ANOMALOUS MAKI–THOMPSON CONDUCTIVITY OF A FILM WITH MAGNETIC IMPURITIES

Goal and conventions

Take a model of an aluminium film of thickness d, dosed with erbium impurities whose magnetic moments break pairs. The film is above its transition temperature. Cooper pairs form and decay there as thermal fluctuations, and electrons moving through them carry extra current. The target is

σ_MT = [e²/(8ħd)] · ln(ε/γ)/(ε − γ), with γ = πħ/(8k_BTτφ).

SI units are used, and e is the magnitude of the electron charge. The other symbols are:

• N₀: density of states per spin, energy and volume.
• D: diffusion coefficient. The normal conductivity is σ_n = 2e²N₀D.
• 1/τφ: pair-breaking rate, at which the squared amplitude of a uniform pair decays.
• ξ² = πħD/(8k_BT). With Lφ² = Dτφ this gives γ = ξ²/Lφ².
• ε > 0: dimensionless cost of a uniform pair fluctuation, zero at the transition.

The moments are taken as static, randomly oriented and elastic scatterers. The pair field Δ is uniform across the thickness. Both ε and γ are much smaller than 1.

ROUTE 1: REAL SPACE AND REAL ENERGIES

Step 1. How pairs change the conductivity

In a diffusive metal the retarded quasiclassical Green function is the matrix ĝ = [[g, f], [f̃, −g]] with ĝ² = 1. Here f and f̃ are pair amplitudes at energy E. The Keldysh–Usadel current formula gives, for the current driven by the electron distribution,

σ = σ_n ∫dE (−∂n_F/∂E) M(E), M = ¼ Tr(1 + ĝĝ†),

where n_F is the Fermi function. The action of the electric field on the pair field itself is a separate contribution and is not counted here.

Stop and predict: does a weak pair amplitude raise M or lower it?

The condition ĝ² = 1 gives g² = 1 − ff̃, so |g|² = 1 − Re(ff̃) to second order. Hence

M − 1 = ¼(|f|² + |f̃|²) − ½ Re(ff̃).

Together the terms equal ¼|f − f̃*|², so a weak pair amplitude never lowers M.

M varies in space, but to second order in Δ the film's conductivity is the spatial average. Local field deviations are themselves of second order and average to zero at fixed mean field, so their product with the conductivity deviations is of fourth order.

Step 2. The pair amplitude

For weak static Δ the Usadel equation is linear:

[ħA − iE] f = Δ, A = ½(−D∇² + 1/τφ).

f̃ obeys the same equation with Δ* in place of Δ. A mode of wave number q has f = Δ_q/(Γ − iE), with Γ = ½ħ(Dq² + 1/τφ).

Stop and predict: which term of M − 1 grows without bound as Γ → 0?

The term |f|² gives |Δ_q|²/(Γ² + E²), a peak of area π|Δ_q|²/Γ. The average of ff̃ gives |Δ_q|²/(Γ − iE)², whose integral over all energies vanishes. With the thermal weight included, its pole lies in the lower half plane. The contour can be moved upward, and the integral stays finite as Γ → 0.

The anomalous part is therefore the |f|² part. Since Δ and Δ* have equal statistics, it is ½⟨|f|²⟩. For Γ ≪ k_BT the thermal weight can be taken at E = 0, where it equals 1/(4k_BT):

σ_MT = σ_n · ½ · [1/(4k_BT)] ∫dE ⟨|f|²⟩.

Step 3. From energy to time

Write the solution as

f = (1/ħ)∫₀^∞ ds e^{iEs/ħ} e^{−As}Δ.

Parseval's theorem turns the energy integral into

∫dE |f|² = (2π/ħ)∫₀^∞ ds |e^{−As}Δ|².

Stop and predict: each factor e^{−As} spreads Δ with diffusion coefficient D/2. What is the spread of the product?

The two spreads add, giving diffusion with the full D during time s. With C(ρ) = ⟨Δ(ρ)Δ*(0)⟩,

⟨|e^{−As}Δ|²⟩ = e^{−s/τφ} ∫d²ρ P(ρ,s) C(ρ), P = exp(−ρ²/4Ds)/(4πDs).

The time integral of P e^{−s/τφ} is K₀(ρ/Lφ)/(2πD), where K₀ is the modified Bessel function. An electron samples pair correlations within a distance set by Lφ.

Step 4. Thermal pair correlations

Take the Gaussian Ginzburg–Landau free energy of the film,

F = N₀d ∫d²r (ε|Δ|² + ξ²|∇Δ|²).

Each complex mode has two real components. Equipartition gives each of them the energy k_BT/2, so

C(ρ) = [k_BT/(N₀d)] ∫d²q/(2π)² e^{iq·ρ}/(ε + ξ²q²) = k_BT K₀(√ε ρ/ξ)/(2πN₀dξ²).

Step 5. The overlap

Two Bessel functions remain, with inverse lengths a = √ε/ξ and b = 1/Lφ = √γ/ξ. Collecting the factors,

σ_MT = 2e²N₀D · [π/(4ħk_BT)] · [1/(2πD)] · [k_BT/(2πN₀dξ²)] · 2πJ = e²J/(4ħdξ²),

J = ∫₀^∞ ρ K₀(aρ)K₀(bρ) dρ.

Stop and predict: can J be found without a table of integrals?

Use (−∇² + a²)K₀(aρ) = 2πδ(ρ) and the same equation for b. Multiply each by the other function, subtract, and integrate over the plane. Green's theorem removes the derivative terms, leaving

(a² − b²)·2πJ = 2π lim_{ρ→0}[K₀(bρ) − K₀(aρ)] = 2π ln(a/b).

The last step uses K₀(z) = −ln z + constant for small z. Therefore

J = ln(a/b)/(a² − b²) = ½ξ² ln(ε/γ)/(ε − γ),

σ_MT = [e²/(8ħd)] · ln(ε/γ)/(ε − γ).

This completes the first derivation.

ROUTE 2: KUBO FORMULA AND MATSUBARA FREQUENCIES

This route starts from the pairing interaction. It finds ε rather than taking it from a free energy.

Step 1. The cost of a static pair

Let ω_n = πk_BT(2n + 1), measured as an energy, and let w = ħ(Dq² + 1/τφ). In weak-coupling BCS theory the inverse static pair propagator is the inverse coupling minus the sum of pair bubbles. In units of N₀ that sum is Σ_{n≥0} 1/(n + ½ + w/4πk_BT), cut off at a fixed energy. Let T₀ be the transition temperature without pair breaking. Eliminating the coupling in favour of T₀ gives

1/(N₀L) = ln(T/T₀) + ψ(½ + w/4πk_BT) − ψ(½),

where ψ is the digamma function.

Stop and predict: what happens to this expression for w ≪ k_BT?

Since ψ′(½) = π²/2, it becomes ln(T/T₀) + πw/(8k_BT), or

1/(N₀L) = ε + ξ²q², ε = ln(T/T₀) + γ.

The moments thus enter twice: they set γ, and they raise ε. The static pair field has ⟨|Δ_q|²⟩ = k_BT L, normalised per volume.

Step 2. The current correlation function

Let Π(Ω) be the current correlation function per volume at the energy Ω = 2πk_BTm, with m a positive integer. Then σ = ħ[Π(0) − Π(Ω)]/Ω, continued to zero frequency. The bubble of two normal Green functions is

Π = −2e²N₀⟨v_x²⟩ k_BT Σ_n ∫dζ G(ζ, ω_{n+m})G(ζ, ω_n),

where ζ is the electron energy from the Fermi level. If the two frequencies have opposite signs, the ζ integral is 2πτ/ħ for scattering time τ. There are m such terms, so σ = 2e²N₀⟨v_x²⟩τ = σ_n with D = ⟨v_x²⟩τ. This fixes both sign and normalisation.

Stop and predict: when a pair fluctuation connects the two electron lines, does the sign change?

In electron–hole notation the current vertex is the unit matrix. The trace therefore adds a product of two pair functions with the same sign as GG. To first order in Δ each pair function is −λΔ/(ζ² + a_n²), where a_n = |ω_n| + ħ/(2τ) and λ is the impurity correction to the pair vertex. The two minus signs cancel.

One impurity rung contributes 1 − (2|ω_n| + w)/(2a_n) in the diffusive limit. The geometric series then gives λ = 2a_n/(2|ω_n| + w).

The remaining ζ integral is

∫dζ /[(ζ² + a²)(ζ² + b²)] = π/[ab(a + b)],

where a and b now stand for the two values of a_n. In the diffusive limit both equal ħ/(2τ), so

Π_MT = −(8πe²N₀D/ħ)⟨|Δ_q|²⟩ S(Ω),

S = k_BT Σ_n 1/[(2|ω_{n+m}| + w)(2|ω_n| + w)].

Step 3. Which frequencies matter?

Stop and predict: do the singular terms come from equal or opposite signs of ω_n and ω_{n+m}?

With equal signs, the slope of the sum at Ω = 0 is −4k_BT Σ_{n≥0} 1/(2ω_n + w)³, which is finite as w → 0. With opposite signs the two denominators add up to 2(Ω + w). Partial fractions then give

S_an = [ψ(½ + w/4πk_BT + Ω/2πk_BT) − ψ(½ + w/4πk_BT)] / [4π(Ω + w)].

This form has no singularity for Re Ω ≥ 0 and does not grow exponentially, so by Carlson's theorem it is the required continuation. For small Ω and w ≪ k_BT,

S_an = Ω ψ′(½)/(8π²k_BTw) = Ω/(16k_BTw).

The factor 1/w marks the anomalous part. One mode contributes

σ_q = πe²N₀D⟨|Δ_q|²⟩/(2k_BTw).

Step 4. Sum over modes

Set u = ξ²q². Then w = (8k_BT/π)(γ + u) and ⟨|Δ_q|²⟩ = k_BT/[N₀(ε + u)]. The mode sum (1/d)∫d²q/(2π)² becomes [1/(4πdξ²)]∫₀^∞du.

Stop and predict: which material constants survive?

N₀ cancels between the number of carriers and the size of the fluctuations, and D cancels against ξ²:

σ_MT = [e²/(8ħd)] ∫₀^∞ du/[(u + γ)(u + ε)] = [e²/(8ħd)] · ln(ε/γ)/(ε − γ).

The second derivation is complete.

READING THE RESULT

At γ = ε the fraction takes its limit 1/ε. At fixed ε and γ → 0 the conductivity diverges as ln(ε/γ)/ε. Without pair breaking the integrand behaves as 1/u at small u, so the long-wavelength modes cause the divergence.

For the same film the Aslamazov–Larkin result is σ_AL = e²/(16ħdε). With x = γ/ε the ratio is

σ_MT/σ_AL = 2 ln x/(x − 1).

Stop and predict: must γ be much smaller than ε for the Maki–Thompson term to win?

No. The function ln x/(x − 1) equals ∫₀¹ds/[1 + s(x − 1)], which falls steadily with x. The ratio is 2 at x = 1 and reaches 1 at x = 3.51. The Maki–Thompson term is the larger one for all γ below 3.51 ε.

Now use ε − γ = ln(T/T₀) from Route 2. At a fixed temperature above T₀, with t = ln(T/T₀),

σ_MT = [e²/(8ħd)] · ln(1 + t/γ)/t.

Here γ < ε, so the ratio exceeds 2 at any dose within the premises.

A worked model film

Take T = 1.6 K and d = 10 nm. Assume T₀ = 1.5 K, D = 20 cm²/s and, at the starting dose, τφ = 800 ps. Assume also that the moments scatter independently and are the sole pair breakers, so that 1/τφ is proportional to the erbium dose.

Stop and predict: if the dose doubles three times, does σ_MT fall by a factor of eight?

Sheet conductances σd, in units of e²/ħ:

• Starting dose: γ = 0.00234, ε = 0.0669, Maki–Thompson 6.49, Aslamazov–Larkin 0.934.
• Dose × 2: γ = 0.00469, ε = 0.0692, Maki–Thompson 5.22, Aslamazov–Larkin 0.903.
• Dose × 4: γ = 0.00937, ε = 0.0739, Maki–Thompson 4.00, Aslamazov–Larkin 0.846.
• Dose × 8: γ = 0.0187, ε = 0.0833, Maki–Thompson 2.89, Aslamazov–Larkin 0.750.

The Maki–Thompson term falls by a factor of 2.25, because the dose enters through a logarithm. At the starting dose σ_MT is 1.58 × 10⁵ S/m.

The sheet conductance σd, in units of e²/ħ, is plotted for both terms against the erbium dose relative to the starting dose, with T = 1.6 K, T₀ = 1.5 K and τφ = 800 ps at the starting dose. Towards low dose the Maki–Thompson curve becomes a straight line on the logarithmic dose axis and keeps rising, while the Aslamazov–Larkin curve levels off.

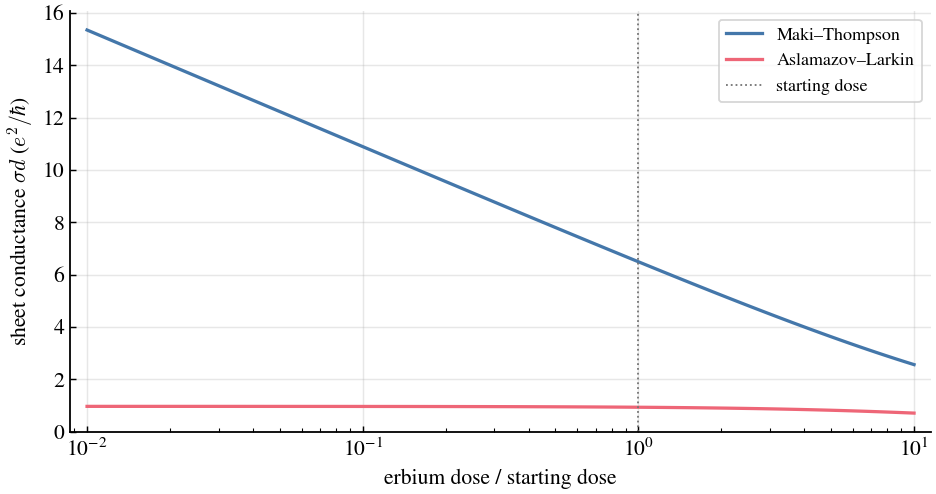

The model also permits a check of the thin-film premise. A pair field with one half-wave across the thickness has q = π/d. At the highest dose, the digamma expression of Route 2 gives it an extra cost of 6.26. This is 75 times the largest ε in the list.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• a temperature above the transition, with Gaussian pair fluctuations;
• diffusive electrons, with ħ/τ much larger than k_BT;
• ε ≪ 1 and γ ≪ 1, so that the modes that matter have w ≪ k_BT;
• Δ uniform across the thickness;
• static, elastically scattering moments, described by the single rate 1/τφ.

Route 1 further assumes:

• the Usadel equation and the Keldysh–Usadel current formula;
• a pair field that is static while the electron samples it;
• the Ginzburg–Landau free energy, with ε and ξ² as given coefficients.

Route 2 further assumes:

• linear response through the Kubo formula;
• the Maki–Thompson diagram with the zero-frequency pair propagator;
• impurity ladders to leading order in the diffusive limit;
• weak-coupling BCS pairing, which supplies ε = ln(T/T₀) + γ.

Route 1 obtains the logarithm from the overlap of two correlation functions in space. Route 2 obtains it from a sum over wave numbers.